Reformation of CF₄ in a hydrogen-quenched afterglow: the assumption of constant H₂ density

Statement

Fluorine atoms and CF₃ radicals leave a CF₄ plasma, and hydrogen is injected to scavenge the fluorine. Two reactions compete for the atoms:

F + H₂ → HF + H, with rate k_h[F][H₂],
CF₃ + F → CF₄, with rate k_r[F][CF₃].

Square brackets denote number densities. At the time of injection, t = 0, the densities of F, CF₃ and H₂ are F₀, C₀ and H₀. The reformed fraction is the part of C₀ that has returned to CF₄ as t → ∞. Define

κ = k_r/k_h, φ = F₀/H₀, Λ = κφ = k_r F₀/(k_h H₀).

If the H₂ density is held at H₀, the reformed fraction is

Y₀ = 1 − exp(−Λ). (1)

Each scavenged atom, however, uses up one H₂ molecule. When this consumption is counted, the reformed fraction for 0 < φ < 1 is

Y = 1 − (1 − φ)^κ. (2)

Its expansion in φ at fixed Λ is Y = Y₁ + O(φ²), where

Y₁ = Y₀ + (φ/2) Λ exp(−Λ). (3)

Equation (1) underestimates the reformation, by a relative amount that obeys

0 < (Y − Y₀)/Y₀ < φ/[2(1 − φ)]. (4)

For a model torch afterglow at 1500 K with assumed ratios κ = 0.20 and φ = 0.25, the first correction raises the reformed fraction from 4.88% to 5.47%, and equation (2) gives 5.59%.

Premises

P1. The gas is uniformly mixed at t = 0 and keeps a constant temperature and volume. The rate coefficients are constant, k_r being the effective second-order coefficient at the pressure of the gas. Nothing is supplied after t = 0, and no reaction other than the two above takes place. In particular HF, H and CF₄ do not react further.

P2. The sole loss of CF₃ is recombination with F.

P3. Fluorine is in excess over CF₃, C₀ ≪ F₀, and recombination is omitted from the fluorine balance. The sole loss of F is then its reaction with H₂.

P4. The H₂ density equals H₀ at all times.

Equation (1) rests on P1 to P4. The assumption examined here is P4. Equations (2) to (4) rest on P1 to P3 and on H₀ > F₀.

Where the assumption enters

By P2, d[CF₃]/dt = −k_r[F][CF₃]. Integration gives

reformed fraction = 1 − exp(−k_r E), with E = ∫₀^∞ [F] dt. (5)

The hydrogen thus acts on the result through the fluorine exposure E, and P4 has not yet been used. By P3,

d[F]/dt = −k_h[H₂][F]. (6)

P4 enters here, by making equation (6) linear. Its solution is then [F] = F₀ exp(−k_h H₀ t), so that E = F₀/(k_h H₀) and k_r E = Λ. Inserting this in equation (5) proves equation (1).

The first correction

Without P4 the hydrogen obeys

d[H₂]/dt = −k_h[H₂][F]. (7)

Equations (6) and (7) have the same right side, so [H₂] − [F] keeps its initial value H₀ − F₀. With f = [F]/F₀ and the scaled time s = k_h H₀ t, equation (6) becomes

df/ds = −f + φ f(1 − f), with f(0) = 1.

The factor φ(1 − f) is the fraction of the hydrogen already consumed, and P4 amounts to dropping the term that contains it. Put f = exp(−s) + φf₁ + O(φ²). The terms of first order in φ give

df₁/ds + f₁ = exp(−s)[1 − exp(−s)], with f₁(0) = 0.

Multiplying by exp(s) and integrating gives

f₁ = exp(−s)[s − 1 + exp(−s)].

The three terms of f₁ integrate from 0 to ∞ to 1, −1 and 1/2, with sum 1/2. Hence

k_r E = Λ ∫₀^∞ f ds = Λ[1 + φ/2 + O(φ²)].

Depletion of the hydrogen slows the scavenging and increases the exposure by the relative amount φ/2. Expanding the exponential in equation (5) to first order in this increase proves equation (3). The relative size of the first correction is

(Y₁ − Y₀)/Y₀ = (φ/2) Λ/[exp(Λ) − 1].

It is smaller than φ/2, because exp(Λ) − 1 > Λ, and tends to φ/2 as Λ → 0. A small reformed fraction therefore does not make P4 accurate in relative terms.

The closed form and the bound

For φ < 1 the H₂ density stays above H₀ − F₀ > 0. By equation (6), [F] then decays to zero, and [H₂] tends to H₀ − F₀. Equation (7) can be written d ln[H₂]/dt = −k_h[F], and its integral over all time is

k_h E = ln[H₀/(H₀ − F₀)] = −ln(1 − φ).

Thus k_r E = −κ ln(1 − φ), and equation (5) becomes equation (2). The same result follows from equation (1) if H₀ is replaced by the logarithmic mean of the initial and final H₂ densities, F₀/ln[H₀/(H₀ − F₀)]. To first order in φ this mean is H₀ − F₀/2.

To prove the bound, expand the logarithm:

k_r E = Λ + δ, with δ = Λ(φ/2 + φ²/3 + φ³/4 + …).

The leading term agrees with the perturbation result. Every coefficient is positive and at most 1/2, so comparison with a geometric series gives 0 < δ < Λφ/[2(1 − φ)]. The difference Y − Y₀ = exp(−Λ)[1 − exp(−δ)] lies between 0 and δ exp(−Λ). Dividing by Y₀ and using Λ/[exp(Λ) − 1] < 1 proves equation (4).

It follows that the relative excess (Y − Y₀)/Y₀ is below a tolerance τ, whatever the rate coefficients, if

H₀/F₀ ≥ 1 + 1/(2τ).

For τ = 10% it is sufficient to inject 6.0 H₂ molecules per F atom.

Size in a torch afterglow

Take the afterglow at 1500 K and an assumed pressure of 100 kPa. Assume mole fractions after mixing of 0.5% F, 0.05% CF₃ and 2% H₂ in a carrier that does not react. Assume also k_h = 10⁻¹⁰ cm³/s and k_r = 2 × 10⁻¹¹ cm³/s at this temperature and pressure. These are round parameters of a model, and the results below are the model's.

The ideal-gas law gives a total density of 4.83 × 10¹⁸ cm⁻³, so that F₀ = 2.41 × 10¹⁶ cm⁻³ and H₀ = 9.66 × 10¹⁶ cm⁻³. The initial scavenging time 1/(k_h H₀) is 104 ns, and Λ = 0.0500.

The first correction, Y₁ − Y₀, is 0.595 percentage points, or 12.2% of Y₀. The whole effect of dropping P4, Y − Y₀, is 0.714 percentage points, or 14.6% of Y₀, against a bound of 16.7% from equation (4). The first correction supplies 83.2% of the whole effect.

The table varies the hydrogen supply at fixed F₀ and κ.

H₀/F₀ | Y₀ (%) | Y₁ (%) | Y (%) | (Y − Y₀)/Y₀ (%)
20 | 0.995 | 1.02 | 1.02 | 2.57
10 | 1.98 | 2.08 | 2.09 | 5.30
4 | 4.88 | 5.47 | 5.59 | 14.6
2 | 9.52 | 11.8 | 12.9 | 36.0
1.25 | 14.8 | 20.2 | 27.5 | 86.1

The share of Y − Y₀ supplied by the first correction falls from 96.7% in the first row to 42.8% in the last.

Varying the hydrogen supply at fixed F₀ and κ = 0.20, as in the table, traces out the plotted curves of Y₀, Y₁ and Y against φ, with the model afterglow marked at φ = 0.25. The three agree when hydrogen is in large excess, and at the marked value Y₁ still recovers most of the gap between Y₀ and Y. As φ approaches 1, depletion of the hydrogen makes Y rise ever more steeply, and both approximations fall well below it.

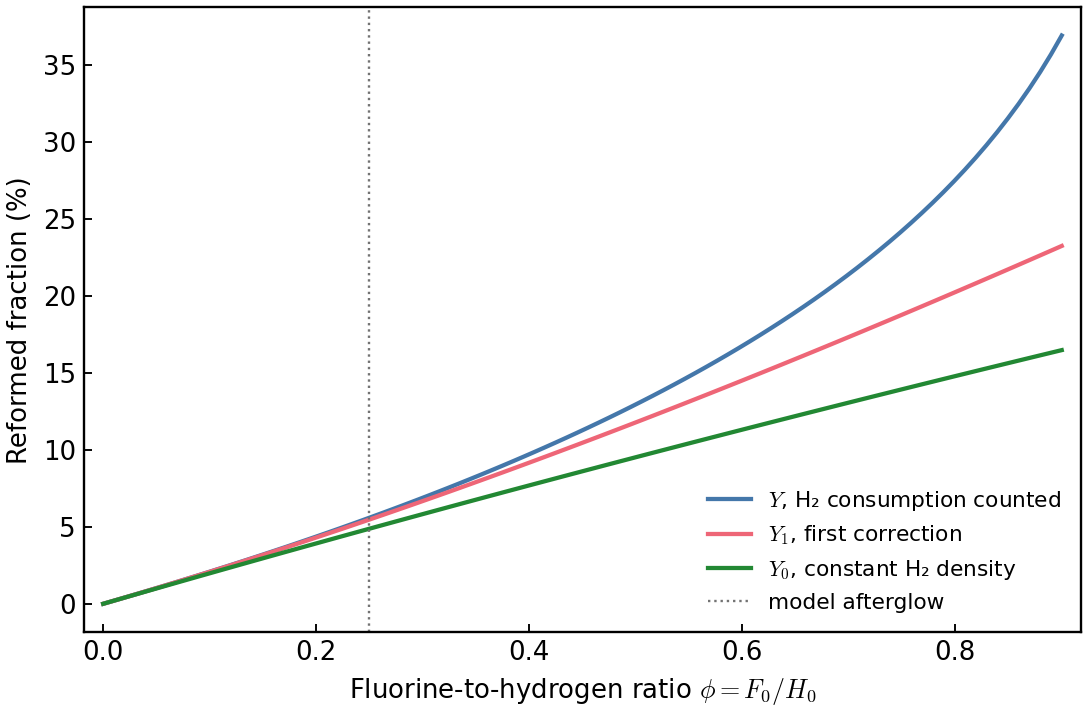

The correction also changes the hydrogen needed to hold reformation at a target Y*. With x = −ln(1 − Y*)/κ, equation (1) asks for H₀/F₀ = 1/x, whereas equation (2) asks for

H₀/F₀ = 1/[1 − exp(−x)] = 1/x + 1/2 + O(x).

To first order, half an H₂ molecule must be added per F atom. For Y* = 2% in the model, the required ratio rises from 9.90 to 10.41.

Comparison with the term omitted under P3

If recombination is restored to the fluorine balance, the equations for CF₃ and H₂ are unchanged, and they give [CF₃]/C₀ = ([H₂]/H₀)^κ. Counting fluorine atoms gives F₀ − [F] = (H₀ − [H₂]) + (C₀ − [CF₃]). For φ < 1 the atoms are again used up, so with ε = C₀/F₀ the reformed fraction Y_f satisfies

Y_f = 1 − (1 − φ + φεY_f)^κ.

The right side equals Y at Y_f = 0 and decreases as Y_f grows, so there is a single root, and it lies below Y. In the model ε = 0.10 and Y_f = 5.56%. Dropping P3 thus lowers the reformed fraction by 0.035 percentage points, less than a tenth of the amount by which dropping P4 raises it.